\section*{Completeness of Boys--Singer functions: the valence pair of beryllium}

\subsection*{Problem}

Model the $2s^2$ singlet pair of Be by two electrons in the field of a fixed core,
\begin{equation}\label{eq:ham}
H=-\frac{\hbar^2}{2m_e}\left(\nabla_1^2+\nabla_2^2\right)+V(r_1)+V(r_2)+\frac{\kappa}{r_{12}},
\qquad
V(r)=-Z\kappa\,\frac{\operatorname{erf}(\sqrt{\beta}\,r)}{r}+V_0\,e^{-\beta r^2}.
\end{equation}
Here $r_{12}=|\mathbf r_1-\mathbf r_2|$ and $\kappa=e^2/4\pi\varepsilon_0$. In terms of the Bohr radius $a_{\mathrm B}$ and the hartree $E_{\mathrm h}$, $\hbar^2/m_e=E_{\mathrm h}a_{\mathrm B}^2$ and $\kappa=E_{\mathrm h}a_{\mathrm B}$. The charge number $Z=2$ is that of the nucleus together with the two $1s$ electrons. The values $\beta=1\,a_{\mathrm B}^{-2}$ and $V_0=2\,E_{\mathrm h}$ are assumed, and all energies below belong to this model. The repulsive term stands for exclusion from the $1s$ shell, so the pair function is the lowest singlet $S$ state $\psi_0$ of $H$, normalised to unity. Take as a premise that its energy $E_0$ is a nondegenerate eigenvalue, separated by a gap $\Delta>0$ from the rest of the singlet $S$ spectrum.

The Boys--Singer functions are
\begin{equation}\label{eq:g}
g_A=e^{-ar_1^2-br_2^2-cr_{12}^2}=\exp\Big(-\sum_{i,j=1}^{2}A_{ij}\,\mathbf r_i\cdot\mathbf r_j\Big),
\qquad
A=\begin{pmatrix}a+c&-c\\-c&b+c\end{pmatrix}.
\end{equation}
They are square integrable when $A$ is positive definite, that is, when $a+c>0$ and $d=\det A=ab+c(a+b)>0$. These conditions define an open convex cone $\mathcal P$, which includes negative values of $c$.

(a) Show that the $g_A$ with $A$ in any nonempty open region $\Omega\subset\mathcal P$ are complete among the functions with $L=0$, and that Ritz energies computed with them converge to $E_0$.

(b) Find the space spanned when $c=0$, and the limit of the Ritz energies in that case.

(c) Derive the matrix elements of $H$. Evaluate the energy of the single function with $a=b=0.12\,a_{\mathrm B}^{-2}$ and $c=-0.02\,a_{\mathrm B}^{-2}$, and compare it with that of the function with $c=0$ and the same one-electron density.

(d) Let $P_{12}$ exchange the electrons, and form the singlet basis $\phi_n=(\det A_n)^{3/4}(1+P_{12})g_{A_n}$, $n=1,\dots,N$, from
\begin{equation}\label{eq:seq}
\begin{aligned}
a_n&=a_-\left(a_+/a_-\right)^{\operatorname{frac}(n\sqrt2)}, &
b_n&=a_-\left(a_+/a_-\right)^{\operatorname{frac}(n\sqrt3)},\\
c_n&=\gamma_n\,\frac{a_nb_n}{a_n+b_n}, &
\gamma_n&=\gamma_-+(\gamma_+-\gamma_-)\operatorname{frac}(n\sqrt5),
\end{aligned}
\end{equation}
where $\operatorname{frac}$ is the fractional part, $a_-=0.03\,a_{\mathrm B}^{-2}$, $a_+=0.8\,a_{\mathrm B}^{-2}$, $\gamma_-=-0.6$ and $\gamma_+=0.2$. For $N=4,8,16$ find the lowest Ritz energy, both for this basis and for the basis with every $c_n$ set to zero. Find also the fraction of the squared norm of
\begin{equation}\label{eq:chi}
\chi=\mathbf r_1\cdot\mathbf r_2\;e^{-\alpha(r_1^2+r_2^2)},\qquad \alpha=0.1\,a_{\mathrm B}^{-2},
\end{equation}
that each basis reproduces. This function is the $2p^2\;{}^1S$ configuration built from three Gaussian $p$ orbitals.

\subsection*{Solution}

\subsubsection*{(a) Completeness}

A function with $L=0$ is unchanged when $\mathbf r_1$ and $\mathbf r_2$ are rotated together. The variables
\begin{equation}
u=r_1^2,\qquad v=r_2^2,\qquad w=r_{12}^2
\end{equation}
fix the triangle formed by the nucleus and the two electrons. Two triangles with the same $u,v,w$ are related by a proper rotation, since reflection in the plane of a triangle leaves it in place. An $L=0$ function is therefore a function of $u,v,w$, and its even parity follows without a separate condition.

Let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, so that $w=u+v-2\sqrt{uv}\cos\theta$. Integration over the orientation of the triangle leaves the volume element
\begin{equation}\label{eq:vol}
8\pi^2r_1^2r_2^2\,dr_1\,dr_2\,d(\cos\theta)=\pi^2\,du\,dv\,dw
\end{equation}
on the cone $K$ given by $u,v\ge0$ and $|w-u-v|\le2\sqrt{uv}$.

Now let $h$ be a rotationally invariant function such that $hg_A$ is integrable for every $A\in\mathcal P$. By Eq.~\eqref{eq:vol} its integral against $g_A$ is a Laplace transform over $K$:
\begin{equation}\label{eq:lap}
F(a,b,c)=\int h\,g_A\,d^3r_1\,d^3r_2=\pi^2\int_K h(u,v,w)\,e^{-au-bv-cw}\,du\,dv\,dw .
\end{equation}
We show that $F=0$ on $\Omega$ implies $h=0$ almost everywhere.

The integral converges for complex $a,b,c$ whose real parts lie in $\mathcal P$. For each $A\in\mathcal P$ there is an $\epsilon>0$ such that $A-\epsilon\mathbf 1$ is still in $\mathcal P$. The spare factor $e^{-\epsilon(u+v)}$ dominates small changes of the exponent, as well as the factors $u$, $v$ and $w\le2(u+v)$ that differentiation brings down. Hence $F$ is holomorphic in this complex domain, which is connected because $\mathcal P$ is convex. If $F$ vanishes on $\Omega$, all its Taylor coefficients at a point $(a_*,b_*,c_*)$ of $\Omega$ vanish, and the identity theorem gives $F=0$ throughout the domain. In particular,
\begin{equation}
F(a_*+i\xi,\;b_*+i\eta,\;c_*+i\zeta)=0\qquad\text{for all real }\xi,\eta,\zeta .
\end{equation}
The left side is the Fourier transform of the integrable function that equals $\pi^2h\,e^{-a_*u-b_*v-c_*w}$ on $K$ and zero elsewhere. Uniqueness of the Fourier transform gives $h=0$.

If a square-integrable $L=0$ function $f$ is orthogonal to all $g_A$ with $A\in\Omega$, take $h=f^*$. The Cauchy--Schwarz inequality supplies the required integrability, so $f=0$: the set is complete. Since $F$ is continuous, a sequence $A_n$ that is dense in $\Omega$ suffices.

Convergence of the energy requires that gradients be approximated too. With $\hat f$ the unitary Fourier transform in all six coordinates, use the norm
\begin{equation}\label{eq:norm}
\|f\|_1^2=\int\left[1+a_{\mathrm B}^2\left(k_1^2+k_2^2\right)\right]|\hat f(\mathbf k_1,\mathbf k_2)|^2\,d^3k_1\,d^3k_2 .
\end{equation}
An orthogonal transformation of $(\mathbf r_1,\mathbf r_2)$ that diagonalises $A$ factorises the transform of $g_A$, with the result
\begin{equation}\label{eq:ft}
\hat g_A(\mathbf k_1,\mathbf k_2)=(4\det A)^{-3/2}\,g_{A^{-1}/4}(\mathbf k_1,\mathbf k_2).
\end{equation}
The map $A\mapsto A^{-1}/4$ is a homeomorphism of $\mathcal P$, so it carries $\Omega$ onto another open region. If an $L=0$ function $f$ of finite norm \eqref{eq:norm} is orthogonal to all the $g_A$ in the corresponding inner product, the argument above applies in wave-vector space to $h=[1+a_{\mathrm B}^2(k_1^2+k_2^2)]\hat f^*$. Again $f=0$, and the set is complete in the norm \eqref{eq:norm}.

The operator $(1+P_{12})/2$ is an orthogonal projector in this norm, so the symmetrised functions are complete among the spatial singlet $S$ functions. The potential $V$ is bounded, and Hardy's inequality $\|f/r_{12}\|\le2\|\nabla_1f\|$ controls the repulsion. Thus $\langle f|H|f\rangle$ is continuous in the norm \eqref{eq:norm}, and finite combinations that approach $\psi_0$ have energies that approach $E_0$. By the variational principle, the lowest Ritz energies $E_N$ of the first $N$ members of a dense sequence obey
\begin{equation}\label{eq:conv}
E_N\ge E_{N+1}\ge E_0,\qquad \lim_{N\to\infty}E_N=E_0 .
\end{equation}

\subsubsection*{(b) The radial limit}

The plane $c=0$ contains no open region of $\mathcal P$. Every function on it lies in the closed subspace $\mathcal R$ of functions of $r_1$ and $r_2$ that do not depend on $\theta$. On $\mathcal R$ the volume element is $4\pi^2\sqrt{uv}\,du\,dv$, and Eq.~\eqref{eq:lap} becomes the two-variable Laplace transform of $4\pi^2\sqrt{uv}\,h(u,v)$ over a quadrant. The same uniqueness argument shows that any sequence $(a_n,b_n)$ dense in an open region of $a,b>0$ spans $\mathcal R$. Because $A^{-1}/4$ is diagonal whenever $A$ is, this also holds in the norm \eqref{eq:norm}.

Between functions in $\mathcal R$ the repulsion enters through its angular average,
\begin{equation}\label{eq:avg}
\frac12\int_{-1}^{1}\frac{d(\cos\theta)}{r_{12}}=\frac{(r_1+r_2)-|r_1-r_2|}{2r_1r_2}=\frac1{r_>},
\qquad r_>=\max(r_1,r_2).
\end{equation}
The Ritz energies with $c=0$ therefore converge to the radial limit $E_{\mathrm{rad}}$, the infimum over singlet functions in $\mathcal R$ of the energy with $\kappa/r_{12}$ replaced by $\kappa/r_>$.

To compare it with $E_0$, let $Q$ be the orthogonal projector onto $\mathcal R$, which averages over $\theta$. A normalised singlet function $\Phi\in\mathcal R$ has $|\langle\psi_0|\Phi\rangle|\le\|Q\psi_0\|$, and its component orthogonal to $\psi_0$ has a mean energy of at least $E_0+\Delta$. Hence
\begin{equation}\label{eq:gap}
E_{\mathrm{rad}}-E_0\ge\Delta\left(1-\|Q\psi_0\|^2\right)>0 .
\end{equation}
The last inequality is strict because $\psi_0$ is not in $\mathcal R$. If it were, every term of $(H-E_0)\psi_0=0$ other than $\kappa\psi_0/r_{12}$ would be independent of $\theta$. That term would then be independent of $\theta$ as well, which forces $\psi_0=0$.

\subsubsection*{(c) Matrix elements}

The product $g_Ag_{A'}$ is $g_B$ with $B=A+A'$, whose parameters are $\bar a=a+a'$, $\bar b=b+b'$ and $\bar c=c+c'$. Diagonalising $B$ gives the overlap
\begin{equation}\label{eq:ov}
S_{AA'}=\frac{\pi^3}{D^{3/2}},\qquad D=\det B=\bar a\bar b+\bar c(\bar a+\bar b).
\end{equation}
The ratio $g_B/S_{AA'}$ is a Gaussian probability density with the second moments
\begin{equation}\label{eq:mom}
\langle\mathbf r_i\cdot\mathbf r_j\rangle=\tfrac32\,(B^{-1})_{ij}.
\end{equation}
Since $\nabla_ig_A=-2\sum_jA_{ij}\mathbf r_j\,g_A$, integration by parts turns the kinetic matrix element into $3(\hbar^2/m_e)\,\tau S_{AA'}$, where
\begin{equation}\label{eq:tau}
\tau=\operatorname{tr}\left(AB^{-1}A'\right)=\frac{d\operatorname{tr}A'+d'\operatorname{tr}A}{D},\qquad d'=\det A' .
\end{equation}
The second form follows from $AB^{-1}A'=(A^{-1}+A'^{-1})^{-1}$ and the formula for the inverse of a $2\times2$ matrix.

A vector $\mathbf x=\lambda_1\mathbf r_1+\lambda_2\mathbf r_2$ has the density $(\omega/\pi)^{3/2}e^{-\omega x^2}$ with $1/\omega=\sum_{ij}\lambda_i(B^{-1})_{ij}\lambda_j$. For $\mathbf r_1$, $\mathbf r_2$ and $\mathbf r_1-\mathbf r_2$ this gives, in turn,
\begin{equation}\label{eq:om}
\omega_1=\frac{D}{\bar b+\bar c},\qquad \omega_2=\frac{D}{\bar a+\bar c},\qquad \omega_{12}=\frac{D}{\bar a+\bar b}.
\end{equation}
In such a density the mean of $e^{-t^2x^2}$ is $[\omega/(\omega+t^2)]^{3/2}$. Inserting $\operatorname{erf}(\sqrt\beta\,x)/x=(2/\sqrt\pi)\int_0^{\sqrt\beta}e^{-t^2x^2}dt$ and integrating over $t$ yields the mean core potential
\begin{equation}\label{eq:vbar}
\bar V(\omega)=-2Z\kappa\sqrt{\frac{\omega\beta}{\pi(\omega+\beta)}}+V_0\left(\frac{\omega}{\omega+\beta}\right)^{3/2}.
\end{equation}
Extending the same integral to infinite $t$ gives $\langle1/x\rangle=2\sqrt{\omega/\pi}$. Altogether,
\begin{equation}\label{eq:hel}
\langle g_A|H|g_{A'}\rangle=S_{AA'}\left[\frac{3\hbar^2}{m_e}\,\tau+\bar V(\omega_1)+\bar V(\omega_2)+2\kappa\sqrt{\frac{\omega_{12}}{\pi}}\right].
\end{equation}
The quantities $\tau$, $\omega_1$, $\omega_2$ and $\omega_{12}$ are inverse squared lengths, so each term in the bracket is an energy.

For the given single function, $A'=A$ and
\[
D=0.0384\,a_{\mathrm B}^{-4},\quad \tau=0.100\,a_{\mathrm B}^{-2},\quad \omega_1=\omega_2=0.192\,a_{\mathrm B}^{-2},\quad \omega_{12}=0.0800\,a_{\mathrm B}^{-2}.
\]
The kinetic, core and repulsion terms add up to
\[
E=0.3000\,E_{\mathrm h}+(-1.5529\,E_{\mathrm h})+0.3192\,E_{\mathrm h}=-0.9337\,E_{\mathrm h}.
\]
The function with $c=0$ and the same one-electron density has $a=b=\omega_1/2=0.0960\,a_{\mathrm B}^{-2}$. Its core term is unchanged, and
\[
E=0.2880\,E_{\mathrm h}+(-1.5529\,E_{\mathrm h})+0.3496\,E_{\mathrm h}=-0.9153\,E_{\mathrm h}.
\]
A negative $c$ supplies the factor $e^{-2|c|r_1r_2\cos\theta}$, which favours electrons on opposite sides of the core. At fixed density it raises the kinetic energy by $0.0120\,E_{\mathrm h}$ and lowers the repulsion by the larger amount $0.0305\,E_{\mathrm h}$.

The repulsion falls linearly as $c$ turns negative, while the kinetic energy rises only quadratically at first, so the total energy has a minimum at negative $c$, close to the given value $-0.02\,a_{\mathrm B}^{-2}$. The figure shows the changes of all three from their values at $c=0$, with $a=b$ adjusted at each $c$ to keep $\omega_1=\omega_2=0.192\,a_{\mathrm B}^{-2}$, which fixes the one-electron density and the core term.

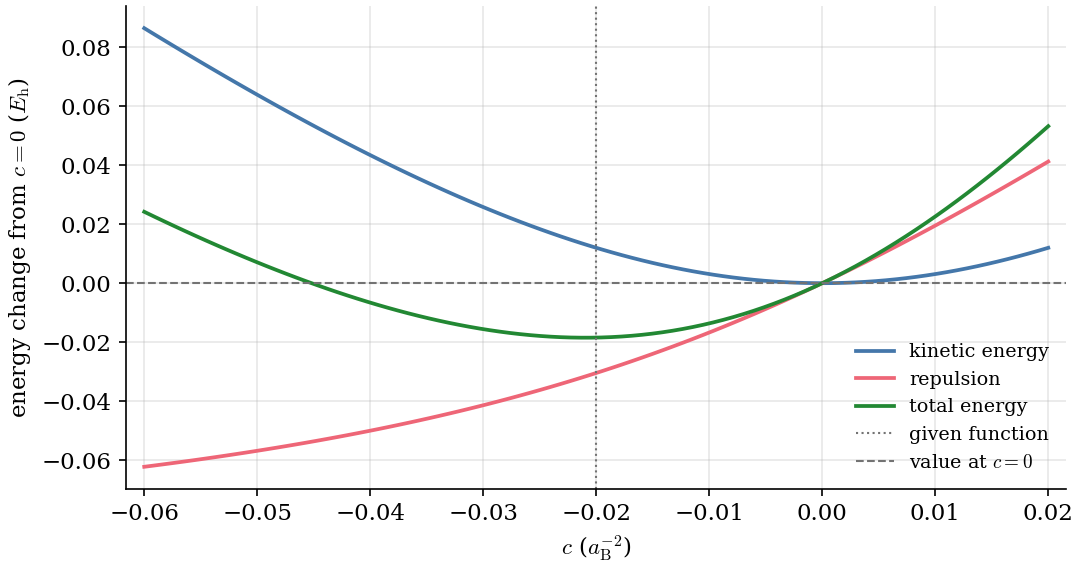

\subsubsection*{(d) Convergence of the two sequences}

The numbers $1,\sqrt2,\sqrt3,\sqrt5$ are linearly independent over the rationals. By Kronecker's theorem the triples of fractional parts in Eq.~\eqref{eq:seq} are dense in the unit cube, so the $A_n$ are dense in an open region. This region lies in $\mathcal P$, because $\gamma_n>-1$ ensures $a_n+c_n>0$ and $\det A_n=a_nb_n(1+\gamma_n)>0$. Part (a) thus applies to the full sequence, and part (b) to the sequence with $c_n=0$.

The exchange $P_{12}$ commutes with $H$ and interchanges $a$ and $b$ in $g_A$. Therefore
\begin{equation}\label{eq:mat}
H_{mn}=2\,(\det A_m\det A_n)^{3/4}\left[\langle g_{A_m}|H|g_{A_n}\rangle+\langle g_{A_m}|H|P_{12}g_{A_n}\rangle\right].
\end{equation}
The dimensionless overlaps $S_{mn}$ follow on replacing $H$ by unity, and $E_N$ is the lowest root of $\det(\mathbf H-E\,\mathbf S)=0$.

For the overlap with $\chi$, use Eq.~\eqref{eq:mom} with $A'=\alpha\mathbf 1$, for which $(B^{-1})_{12}=c/D$. For the norm of $\chi$, note that each Cartesian coordinate has variance $1/(4\alpha)$ in the weight $e^{-2\alpha(r_1^2+r_2^2)}$. Then
\begin{equation}\label{eq:chiov}
\langle g_A|\chi\rangle=\frac{3c}{2D}\,\frac{\pi^3}{D^{3/2}},\qquad
\langle\chi|\chi\rangle=\frac{3\pi^3}{4(2\alpha)^5}.
\end{equation}
With $s_n=\langle\phi_n|\chi\rangle=2(\det A_n)^{3/4}\langle g_{A_n}|\chi\rangle$, the orthogonal projection of $\chi$ onto the basis has the coefficients $\mathbf S^{-1}\mathbf s$. It contains the fraction
\begin{equation}\label{eq:W}
W_N=\frac{\mathbf s^{\mathsf T}\mathbf S^{-1}\mathbf s}{\langle\chi|\chi\rangle}
\end{equation}
of the squared norm. For $c_n=0$ every $s_n$ vanishes, so $W_N=0$ for all $N$. Evaluating Eqs.~\eqref{eq:hel}--\eqref{eq:W} gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $E_N/E_{\mathrm h}$, $c_n=0$ & $E_N/E_{\mathrm h}$, full sequence & $W_N$, full sequence\\
\hline
4 & -0.92489 & -0.94502 & 0.3577\\
8 & -0.93094 & -0.95180 & 0.4331\\
16 & -0.93140 & -0.95524 & 0.9099\\

\hline
\end{tabular}
\end{center}

Both energy columns decrease with $N$. The first consists of upper bounds that converge to $E_{\mathrm{rad}}$, the second of upper bounds that converge to $E_0$. At $N=16$ the full sequence lies lower by $0.0238\,E_{\mathrm h}$, or 0.649 eV. As $N\to\infty$ this difference tends to the angular correlation energy $E_{\mathrm{rad}}-E_0$ of the model pair, which is positive by Eq.~\eqref{eq:gap}. The fraction $W_N$ increases and, by part (a), tends to unity: the Boys--Singer functions with variable $c$ reproduce the $2p^2$ configuration, to which every function with $c=0$ is orthogonal.